Picture a crystal surface as a staircase: flat terraces, on average eight atoms wide, separated by steps of equal height. Send in a wave tuned so that neighbouring terraces reflect in exact opposition. How much does it matter if the terraces are not all the same width? The curves below come from a model in which each atom scatters the wave once and each terrace width is drawn independently of the others. All three staircases have the same average width. Only the scatter around it differs.

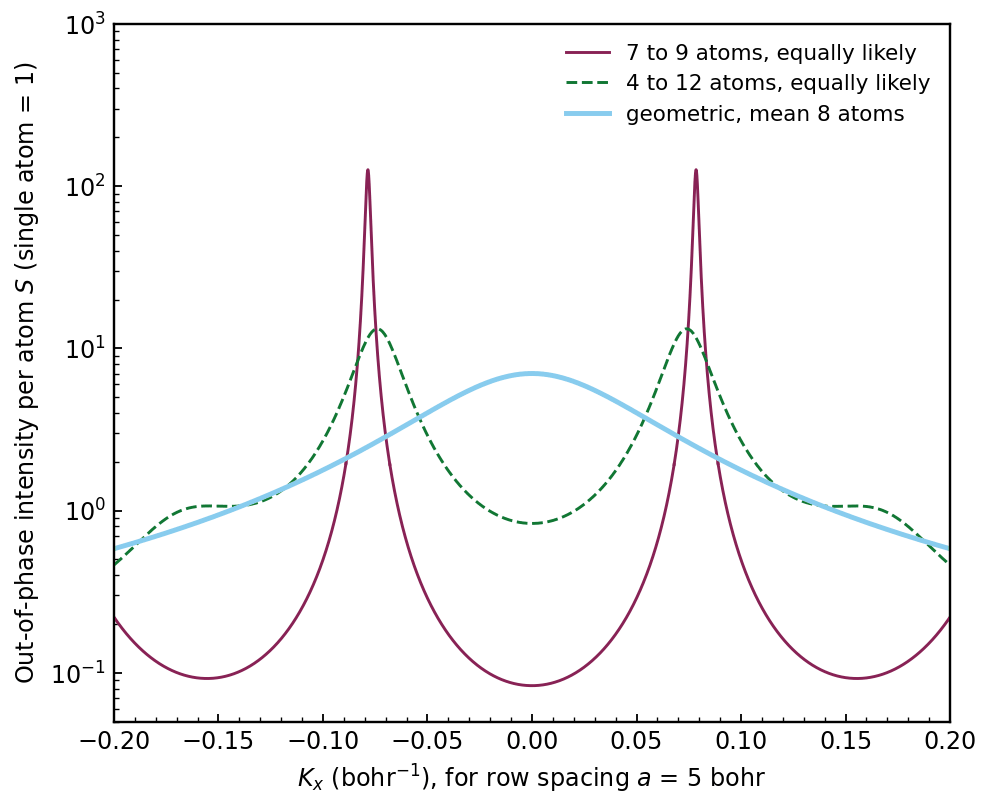

The horizontal axis measures the sideways kick given to the wave. Zero is the mirror direction of a terrace, and there the three curves are furthest from agreement about what "eight atoms on average" looks like.

The reason is simple bookkeeping. In the mirror direction, all atoms on one terrace add up, so a terrace contributes its width, with a plus sign for one terrace and a minus sign for the next. The average width cancels. Only the departures from the average survive, and the intensity per atom is their mean square divided by the mean width.

That turns the middle of the figure into a ruler for disorder. The dashed green curve dips to about 0.8. Multiply by eight and take the square root, and the typical departure is 2.5 atoms, as it should be for widths spread evenly from 4 to 12. Do the same with the top of the light blue curve: the typical departure comes out almost as large as the average width itself.

Now move out to the twin peaks. They exist because plus and minus terraces alternate, so a regular pattern repeats every two terraces. Here disorder works the other way. Each wrong width displaces all the terraces that follow, and these errors accumulate like the steps of a random walk. The number of terraces that stay in time with one another therefore falls in proportion to the mean-square error. From dark red to green, that error grows tenfold. The peaks lose a factor of about ten while the central dip gains ten.

The two changes multiply. Follow the dark red curve from a peak down to the centre and you descend just over three powers of ten; on the green curve, little more than one. Widening the range of terraces from 7–9 atoms to 4–12 has cost a factor of about a hundred in contrast.

Compare that with what happens to the peak positions. The green peaks sit slightly closer to the centre than the dark red ones, at about 0.074 instead of 0.078 per bohr. If you took the green position and applied the rule for a perfectly regular staircase, $\pi$ divided by the peak position, you would get a terrace 42 bohr wide. The true average is 40. So the same disorder that changes the contrast a hundredfold spoils the width estimate by only about 6%. For many purposes, that is negligible.

This tolerance has a limit, and the light blue curve lies beyond it. In that staircase, every gap between neighbouring atoms has the same one-in-eight chance of holding a step, however long the terrace already is. An average width still exists, but no preferred distance to the next step does. The twin peaks have merged into a single hump, and there is no side peak left from which to read a width.

Where you look matters as much as how disordered the surface is. Between about 0.12 and 0.14 per bohr, on either side, the green and light blue curves run almost on top of each other. A measurement confined to that range would barely distinguish a staircase with a preferred terrace width from one without. In the mirror direction, the same two surfaces differ by nearly a factor of ten.

So the scales separate neatly. For the two staircases with twin peaks, the peak position gives the average width to within several percent, and the brightness at the centre gives the scatter around it.